# Appendix: Derivative integrals and invariance relations for geminal kernels

## A.1 Conventions and premises

Atomic units are used, with lengths in bohr ($a_0$) and energies in hartree ($E_\mathrm h$). A primitive Cartesian Gaussian with centre $\mathbf A$, exponent $\alpha_A>0$ and a triple $\mathbf a=(a_1,a_2,a_3)$ of non-negative integers is the real, unnormalised function

$$
g_{\mathbf a}(\mathbf x)=\prod_{i=1}^{3}(x_i-A_i)^{a_i}\;e^{-\alpha_A|\mathbf x-\mathbf A|^2}. \tag{A1}
$$

The functions $g_{\mathbf b}$, $g_{\mathbf c}$, $g_{\mathbf d}$ are defined likewise on the centres $\mathbf B$, $\mathbf C$, $\mathbf D$. The letter $X$ stands for any of the four centres, $\mathbf 1_i$ is the unit triple in direction $i$, and $\ell$ is the sum of all twelve Cartesian indices. With $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$ and $r=|\mathbf r_{12}|$, the two-electron integral over a kernel $f$ is, in chemists' notation,

$$
I=(\mathbf{ab}|f|\mathbf{cd})=\iint g_{\mathbf a}(\mathbf r_1)\,g_{\mathbf b}(\mathbf r_1)\,f(r)\,g_{\mathbf c}(\mathbf r_2)\,g_{\mathbf d}(\mathbf r_2)\,d^3r_1\,d^3r_2 . \tag{A2}
$$

Two premises are made.

1. The four centres and the four exponents are independent variables, also where their values coincide.
2. The kernel is a measurable function of $r$ that does not depend on the centres or exponents, and $|f(r)|\le M(r^{-2}+r^m)$ for some constants $M$ and $m\ge0$.

These premises allow differentiation under the integral sign. Let the centres vary in a bounded region and the exponents in a closed, bounded interval of positive numbers. The product of the four Gaussians, and each of its derivatives with respect to these parameters, is a polynomial times a Gaussian. It is therefore bounded by a constant times $e^{-\epsilon(r_1^2+r_2^2)}$ for some $\epsilon>0$.

The change of variables to $\mathbf u=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r_{12}$ has unit Jacobian and gives $r_1^2+r_2^2=2u^2+r^2/2$. The integral of the bound times $|f|$ then factorises into a Gaussian integral over $\mathbf u$ and the radial integral $\int_0^\infty r^2|f(r)|e^{-\epsilon r^2/2}dr$, which is finite by premise 2. By the dominated convergence theorem, $I$ is a smooth function of the centres and exponents, and its derivatives may be taken inside the integral.

## A.2 Derivatives with respect to centres and exponents

The coordinate $A_i$ enters (A1) through one Cartesian factor. With $y=x_i-A_i$, so that $\partial/\partial A_i=-\partial/\partial y$, the product rule gives

$$
\frac{\partial}{\partial A_i}\left(y^{a_i}e^{-\alpha_Ay^2}\right)=\left(2\alpha_A\,y^{a_i+1}-a_i\,y^{a_i-1}\right)e^{-\alpha_Ay^2}.
$$

Both terms are Cartesian factors with the original centre and exponent. The kernel and the other three functions do not depend on $\mathbf A$, so insertion into (A2) yields

$$
\boxed{\;\frac{\partial}{\partial A_i}(\mathbf{ab}|f|\mathbf{cd})=2\alpha_A\,(\mathbf a+\mathbf 1_i,\mathbf b|f|\mathbf{cd})-a_i\,(\mathbf a-\mathbf 1_i,\mathbf b|f|\mathbf{cd})\;} \tag{A3}
$$

The second term is absent for $a_i=0$. The kernel is not differentiated, so (A3) holds for kernels with a cusp or a Coulomb singularity at $r=0$.

For a contracted function, a finite sum of primitives with fixed coefficients, (A3) applies term by term, each primitive with its own exponent. A normalisation factor does not depend on $\mathbf A$. The raised and lowered functions therefore keep the factor of the function that was differentiated.

Let $U_{Xi}$ raise the $i$th index of the function on centre $X$ by one. Let $L_{Xi}$ lower that index by one and multiply the integral by the value of the index before lowering. For any of the four centres, (A3) then reads

$$
\frac{\partial I}{\partial X_i}=\left(2\alpha_XU_{Xi}-L_{Xi}\right)I. \tag{A4}
$$

Applying (A3) to each of its own two terms gives the second derivative,

$$
\frac{\partial^2I}{\partial A_i^2}=4\alpha_A^2\,(\mathbf a+2\cdot\mathbf 1_i,\mathbf b|f|\mathbf{cd})-2\alpha_A(2a_i+1)\,I+a_i(a_i-1)\,(\mathbf a-2\cdot\mathbf 1_i,\mathbf b|f|\mathbf{cd}).
$$

Differentiation of (A1) with respect to the exponent brings down the factor $-|\mathbf x-\mathbf A|^2=-\sum_i(x_i-A_i)^2$. Hence

$$
\frac{\partial I}{\partial\alpha_X}=-\sum_{i=1}^3U_{Xi}^2\,I. \tag{A5}
$$

## A.3 Translational invariance

Displace all four centres by one vector $\mathbf t$. Each Gaussian depends on its argument and its centre through their difference, so the substitution $\mathbf r_1\to\mathbf r_1+\mathbf t$, $\mathbf r_2\to\mathbf r_2+\mathbf t$ restores all four functions. It leaves the volume elements and $\mathbf r_{12}$ unchanged, and with them the kernel. Thus

$$
I(\mathbf A+\mathbf t,\mathbf B+\mathbf t,\mathbf C+\mathbf t,\mathbf D+\mathbf t)=I(\mathbf A,\mathbf B,\mathbf C,\mathbf D).
$$

Differentiation with respect to $\mathbf t$ at $\mathbf t=0$ gives, for every kernel that satisfies premise 2,

$$
\boxed{\;\left(\nabla_{\mathbf A}+\nabla_{\mathbf B}+\nabla_{\mathbf C}+\nabla_{\mathbf D}\right)(\mathbf{ab}|f|\mathbf{cd})=0\;} \tag{A6}
$$

Nine of the twelve first derivatives therefore determine the remaining three. Since (A6) holds at every geometry, it may be differentiated again, and the $12\times12$ matrix of second derivatives follows from its $9\times9$ block for three of the centres. Combining (A6) with (A4) gives a linear relation among undifferentiated integrals,

$$
\sum_X2\alpha_XU_{Xi}\,I=\sum_XL_{Xi}\,I .
$$

If several functions sit on one nucleus, the chain rule makes the derivative with respect to that nucleus the sum of their centre derivatives. By (A6), the nuclear gradient of a one-centre integral vanishes, and the two nuclear gradients of a two-centre integral are equal and opposite.

## A.4 Rotational invariance

Rotate both integration variables about the origin in the plane of two different directions $i$ and $j$. The distance $r$ and the volume elements are unchanged, so the integral does not depend on the angle. With the generator $\Lambda=x_i\partial_j-x_j\partial_i$, where $\partial_i=\partial/\partial x_i$, the derivative at zero angle is

$$
\iint f(r)\,(\Lambda_1+\Lambda_2)\,g_{\mathbf a}g_{\mathbf b}g_{\mathbf c}g_{\mathbf d}\;d^3r_1\,d^3r_2=0, \tag{A7}
$$

where the subscript on $\Lambda$ names the electron.

Write $x_i=(x_i-A_i)+A_i$ in $\Lambda$. The part that contains $\mathbf x-\mathbf A$ annihilates the spherical exponential in (A1) and acts on the polynomial. In the remaining part, $\partial_ig_{\mathbf a}=-\partial g_{\mathbf a}/\partial A_i$. Therefore

$$
\Lambda g_{\mathbf a}=a_j\,g_{\mathbf a+\mathbf 1_i-\mathbf 1_j}-a_i\,g_{\mathbf a-\mathbf 1_i+\mathbf 1_j}-\left(A_i\frac{\partial}{\partial A_j}-A_j\frac{\partial}{\partial A_i}\right)g_{\mathbf a}.
$$

The product rule in (A7) produces one such expression for each function, so that

$$
\sum_X\left(X_i\frac{\partial}{\partial X_j}-X_j\frac{\partial}{\partial X_i}\right)I=\sum_X\left(U_{Xi}L_{Xj}-U_{Xj}L_{Xi}\right)I. \tag{A8}
$$

The right side contains integrals with the same $\ell$ as $I$, and it vanishes for four s functions.

## A.5 The derivative with respect to the geminal exponent

For $\gamma\ge0$ and $n=0,1,2,\dots$ define

$$
K_n(\gamma)=r^{\,n-1}e^{-\gamma r},\qquad I_n=(\mathbf{ab}|K_n(\gamma)|\mathbf{cd}).
$$

Here $K_0$ is the Yukawa kernel, which becomes the Coulomb kernel at $\gamma=0$, and $K_1$ is the Slater geminal. Every $K_n$ satisfies premise 2, so (A3) to (A8) apply to it.

Differentiation of the exponential gives $-\partial K_n/\partial\gamma=K_{n+1}$. For $\gamma>0$ this derivative is bounded by $r^n$, which does not depend on $\gamma$ and satisfies premise 2. Dominated convergence again permits differentiation under the integral sign:

$$
\boxed{\;-\frac{\partial I_n}{\partial\gamma}=I_{n+1}\;} \tag{A9}
$$

The first two members are

$$
-\frac{\partial}{\partial\gamma}\Big(\mathbf{ab}\Big|\frac{e^{-\gamma r}}{r}\Big|\mathbf{cd}\Big)=(\mathbf{ab}|e^{-\gamma r}|\mathbf{cd}),\qquad
-\frac{\partial}{\partial\gamma}(\mathbf{ab}|e^{-\gamma r}|\mathbf{cd})=(\mathbf{ab}|r\,e^{-\gamma r}|\mathbf{cd}).
$$

The same bounds make the mixed derivatives continuous, so the derivative with respect to $\gamma$ commutes with those with respect to centres and exponents.

Equation (A9) refers to kernels without a prefactor and with the exponent $\gamma$. A prefactor that depends on $\gamma$ adds a product-rule term, and an exponent $2\gamma$ adds a factor 2. For the correlation factor $F=-e^{-\gamma r}/\gamma$, which has unit slope at $r=0$, these rules give the following derivatives.

| Kernel | In terms of $K_n$ | Derivative with respect to $\gamma$ |
|---|---|---|
| $F$ | $-K_1(\gamma)/\gamma$ | $K_1(\gamma)/\gamma^2+K_2(\gamma)/\gamma$ |
| $F/r$ | $-K_0(\gamma)/\gamma$ | $K_0(\gamma)/\gamma^2+K_1(\gamma)/\gamma$ |
| $F^2$ | $K_1(2\gamma)/\gamma^2$ | $-2K_1(2\gamma)/\gamma^3-2K_2(2\gamma)/\gamma^2$ |
| $(\nabla_1F)^2$ | $K_1(2\gamma)$ | $-2K_2(2\gamma)$ |

A change of length scale links (A9) to the derivatives of Section A.2. For $\eta>0$, replace each centre $\mathbf X$ by $\eta\mathbf X$, each $\alpha_X$ by $\alpha_X/\eta^2$ and $\gamma$ by $\gamma/\eta$, and substitute $\mathbf r_1\to\eta\mathbf r_1$, $\mathbf r_2\to\eta\mathbf r_2$. All exponentials are restored. The polynomials supply $\eta^\ell$, the kernel $\eta^{n-1}$ and the volume elements $\eta^6$, so the integral is multiplied by $\eta^{\ell+n+5}$. Differentiating at $\eta=1$ and using (A9) gives

$$
\gamma I_{n+1}=(\ell+n+5)\,I_n-\sum_X\mathbf X\cdot\nabla_{\mathbf X}I_n+2\sum_X\alpha_X\frac{\partial I_n}{\partial\alpha_X}. \tag{A10}
$$

By (A4) and (A5), the right side is a finite combination of integrals over $K_n$ with shifted indices. For $\gamma>0$, the integrals over each kernel are thus fixed by those over the preceding one.

## A.6 The generating integral

For four s functions put

$$
p=\alpha_A+\alpha_B,\quad q=\alpha_C+\alpha_D,\quad \rho=\frac{pq}{p+q},\quad
\mathbf P=\frac{\alpha_A\mathbf A+\alpha_B\mathbf B}{p},\quad \mathbf Q=\frac{\alpha_C\mathbf C+\alpha_D\mathbf D}{q},
$$

and $\mathbf R=\mathbf P-\mathbf Q$. The Gaussian product theorem turns the two pairs into single Gaussians on $\mathbf P$ and $\mathbf Q$, with exponents $p$ and $q$. Completing the square and integrating over $\mathbf r_2$ at fixed $\mathbf r_{12}$ gives

$$
I=S\left(\frac\rho\pi\right)^{3/2}\int f(r)\,e^{-\rho|\mathbf r_{12}-\mathbf R|^2}d^3r_{12},
$$

$$
S=\left(\frac{\pi^2}{pq}\right)^{3/2}\exp\left(-\frac{\alpha_A\alpha_B}{p}|\mathbf A-\mathbf B|^2-\frac{\alpha_C\alpha_D}{q}|\mathbf C-\mathbf D|^2\right).
$$

For $R>0$, integration over the angles about the direction of $\mathbf R$ leaves

$$
I=\frac SR\sqrt{\frac\rho\pi}\int_0^\infty r\,f(r)\left[e^{-\rho(r-R)^2}-e^{-\rho(r+R)^2}\right]dr. \tag{A11}
$$

For the Yukawa kernel, $rf=e^{-\gamma r}$. Completing the square once more gives $\int_0^\infty e^{-\gamma r-\rho(r\pm R)^2}dr=\tfrac12\sqrt{\pi/\rho}\;T_\pm$, where

$$
T_\pm=e^{\gamma^2/(4\rho)\pm\gamma R}\,\operatorname{erfc}\!\left(\sqrt\rho\,h_\pm\right),\qquad h_\pm=\frac{\gamma}{2\rho}\pm R .
$$

From $\operatorname{erfc}'(y)=-2e^{-y^2}/\sqrt\pi$ it follows that

$$
\frac{\partial T_\pm}{\partial\gamma}=h_\pm T_\pm-\frac{e^{-\rho R^2}}{\sqrt{\pi\rho}} .
$$

Equation (A11) gives the Yukawa integral, and two applications of (A9) give the next two:

$$
\begin{aligned}
I_0&=\frac{S}{2R}\,(T_--T_+),\\
I_1&=\frac{S}{2R}\,(h_+T_+-h_-T_-),\\
I_2&=\frac{S}{2R}\left[\Big(h_-^2+\frac1{2\rho}\Big)T_--\Big(h_+^2+\frac1{2\rho}\Big)T_+\right]+\frac{S\,e^{-\rho R^2}}{\sqrt{\pi\rho}} .
\end{aligned} \tag{A12}
$$

The Gaussian terms cancel in $I_1$, and in $I_2$ they combine through $h_+-h_-=2R$. The values at $R=0$ are the limits of (A12), because $I$ is continuous in the centres.

Solving (A4) for the raised integral gives $U_{Xi}I=(\partial/\partial X_i+L_{Xi})I/(2\alpha_X)$. By induction on the indices and on $n$, every integral over every $K_n$ follows from the s-type Yukawa integral $I_0$ by differentiation.

## A.7 Illustration: optimisation of $\gamma$ for Li⁺

Take the nonrelativistic Hamiltonian with a fixed point nucleus of charge $Z$ = 3,

$$
H=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)-\frac Z{r_1}-\frac Z{r_2}+\frac1r .
$$

The assumed model for the spatial part of the singlet ground state is

$$
\Psi=J(r)\,\Phi,\qquad \Phi=\frac{\zeta^3}{\pi}e^{-\zeta(r_1+r_2)},\qquad J=1-\kappa\,e^{-\gamma r}.
$$

Kato's electron–electron cusp condition requires $J'(0)=J(0)/2$, that is, $\kappa\gamma=(1-\kappa)/2$. Hence $\kappa=1/(1+2\gamma)$, with $d\kappa/d\gamma=-2\kappa^2$ and $d(\kappa\gamma)/d\gamma=\kappa^2$.

**Energy.** For the six-dimensional gradient,

$$
|\nabla(J\Phi)|^2=\Phi^2|\nabla J|^2+\nabla(J^2\Phi)\cdot\nabla\Phi,\qquad |\nabla J|^2=2J'^2 .
$$

Integrating the last term of the first identity by parts gives $\langle\Psi|H|\Psi\rangle=\int J^2\,\Phi H\Phi+\int J'^2\Phi^2$, with both integrals taken over the two electrons. Direct differentiation gives $H\Phi/\Phi=-\zeta^2+(\zeta-Z)(1/r_1+1/r_2)+1/r$. With $\langle\cdots\rangle$ denoting the average over the normalised density $\Phi^2$, the energy is

$$
E=-\zeta^2+\frac WN,\qquad N=\langle J^2\rangle,\qquad W=(\zeta-Z)\Big\langle J^2\Big(\frac1{r_1}+\frac1{r_2}\Big)\Big\rangle+\Big\langle\frac{J^2}{r}\Big\rangle+\langle J'^2\rangle . \tag{A13}
$$

**Integrals.** In the coordinates $\sigma=r_1+r_2$, $\tau=r_1-r_2$ and $r$, the volume element is $\pi^2r(\sigma^2-\tau^2)\,d\sigma\,d\tau\,dr$, with $|\tau|\le r\le\sigma$, and $1/r_1+1/r_2=4\sigma/(\sigma^2-\tau^2)$. Integrating $\Phi^2$ and $\Phi^2(1/r_1+1/r_2)$ over $\tau$ and $\sigma$ gives, respectively, the radial weights

$$
w(r)=\frac{\zeta^3}{6}\,r^2\left(3+6\zeta r+4\zeta^2r^2\right)e^{-2\zeta r},\qquad v(r)=2\zeta^4r^2(1+2\zeta r)\,e^{-2\zeta r}.
$$

Define $G_n(\lambda)=\int_0^\infty wK_n(\lambda)\,dr$ and $V_n(\lambda)=\int_0^\infty vK_n(\lambda)\,dr$. The functions $r^nw$ and $r^nv$ are integrable, so the proof of (A9) holds for both families. With $\xi=2\zeta+\lambda$, elementary integration gives $G_0$ and $V_1$, and $-\partial/\partial\lambda$ gives the others:

$$
\begin{aligned}
G_0&=\frac{\zeta^3}{2\xi^2}+\frac{2\zeta^4}{\xi^3}+\frac{4\zeta^5}{\xi^4},\\
G_1&=\frac{\zeta^3}{\xi^3}+\frac{6\zeta^4}{\xi^4}+\frac{16\zeta^5}{\xi^5},&\qquad V_1&=\frac{4\zeta^4}{\xi^3}+\frac{24\zeta^5}{\xi^4},\\
G_2&=\frac{3\zeta^3}{\xi^4}+\frac{24\zeta^4}{\xi^5}+\frac{80\zeta^5}{\xi^6},&\qquad V_2&=\frac{12\zeta^4}{\xi^4}+\frac{96\zeta^5}{\xi^5}.
\end{aligned}
$$

For either family $Y$, expansion of $J^2$ produces the combination

$$
[Y_n]=Y_n(0)-2\kappa Y_n(\gamma)+\kappa^2Y_n(2\gamma).
$$

Since $J'^2=\kappa^2\gamma^2e^{-2\gamma r}$, the quantities in (A13) are

$$
N=[G_1],\qquad W=(\zeta-Z)[V_1]+[G_0]+\kappa^2\gamma^2G_1(2\gamma).
$$

**Gradient.** Let a dot denote $d/d\gamma$ at fixed $\zeta$. Equation (A9), the derivative of $\kappa$ and the factor 2 from the doubled exponent give

$$
\frac{d[Y_n]}{d\gamma}=4\kappa^2\left\{Y_n(\gamma)-\kappa Y_n(2\gamma)\right\}+2\kappa Y_{n+1}(\gamma)-2\kappa^2Y_{n+1}(2\gamma).
$$

This supplies $\dot N=d[G_1]/d\gamma$ and the first two terms of

$$
\dot W=(\zeta-Z)\frac{d[V_1]}{d\gamma}+\frac{d[G_0]}{d\gamma}+2\kappa^3\gamma\,G_1(2\gamma)-2\kappa^2\gamma^2G_2(2\gamma).
$$

The energy gradient is then

$$
\dot E=\frac{\dot WN-W\dot N}{N^2}. \tag{A14}
$$

The energy contains Yukawa and Slater integrals, and its gradient adds one further kernel, $K_2$, at the exponents $\gamma$ and $2\gamma$.

**Numbers.** For $J=1$, the values $G_1(0)=1$, $G_0(0)=5\zeta/8$ and $V_1(0)=2\zeta$ reduce (A13) to $E=\zeta^2-2Z\zeta+5\zeta/8$. Its minimum lies at $\zeta=Z-5/16$ = 2.6875 $a_0^{-1}$, where $E=-\zeta^2$ = -7.22266 $E_\mathrm h$. The orbital exponent is held at this value while $\gamma$ varies. Equations (A13) and (A14) give the following values, in atomic units.

| $\gamma$ | $G_0(\gamma)$ | $G_1(\gamma)$ | $G_2(\gamma)$ | $E$ | $\dot E$ |
|---|---|---|---|---|---|
| 0.5 | 1.2664 | 0.6790 | 0.5005 | -7.24359 | -0.03232 |
| 1.0 | 0.9810 | 0.4775 | 0.3213 | -7.25227 | -0.00658 |
| 2.0 | 0.6281 | 0.2570 | 0.1468 | -7.25047 | 0.00590 |
| 3.0 | 0.4300 | 0.1511 | 0.0747 | -7.24414 | 0.00612 |

The gradient changes from negative to positive between $\gamma$ = 1.0 and 2.0 $a_0^{-1}$. Solving $\dot E=0$ in this interval gives $\gamma_\mathrm{opt}$ = 1.290 $a_0^{-1}$, with $\kappa$ = 0.279. The second derivative there is $\ddot E$ = 0.0166 $E_\mathrm h\,a_0^2$, which is positive, so the stationary point is a minimum with respect to $\gamma$. The energy of the model at this minimum is -7.25313 $E_\mathrm h$, lower by 0.03047 $E_\mathrm h$ than that of the uncorrelated product. By the variational principle it is an upper bound to the ground-state energy of $H$ for Li⁺.

The minimum of $E(\gamma)$ is asymmetric: the energy rises steeply below $\gamma_\mathrm{opt}$ and only slowly above it. The figure shows (A13) for $Z$ = 3 and fixed $\zeta$ = 2.6875 $a_0^{-1}$, with $\kappa=1/(1+2\gamma)$ set by the cusp condition at each $\gamma$. At large $\gamma$ the hole in $J$ becomes narrow and shallow, and the energy climbs back towards the uncorrelated value of -7.22266 $E_\mathrm h$, marked by the horizontal line.

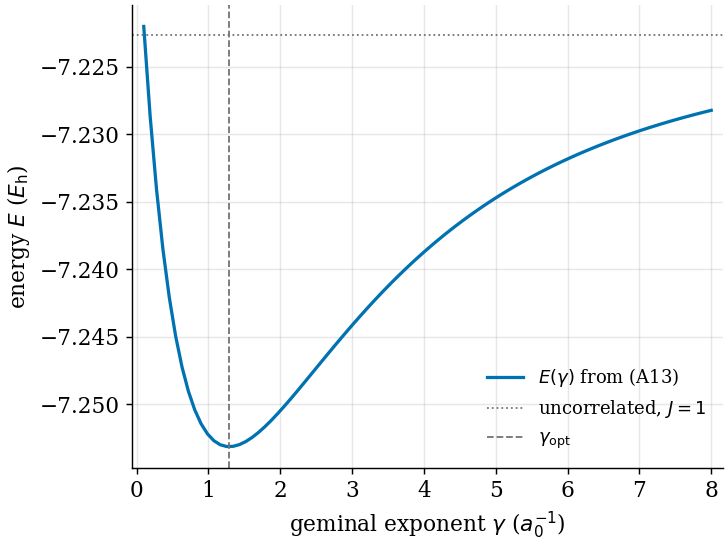

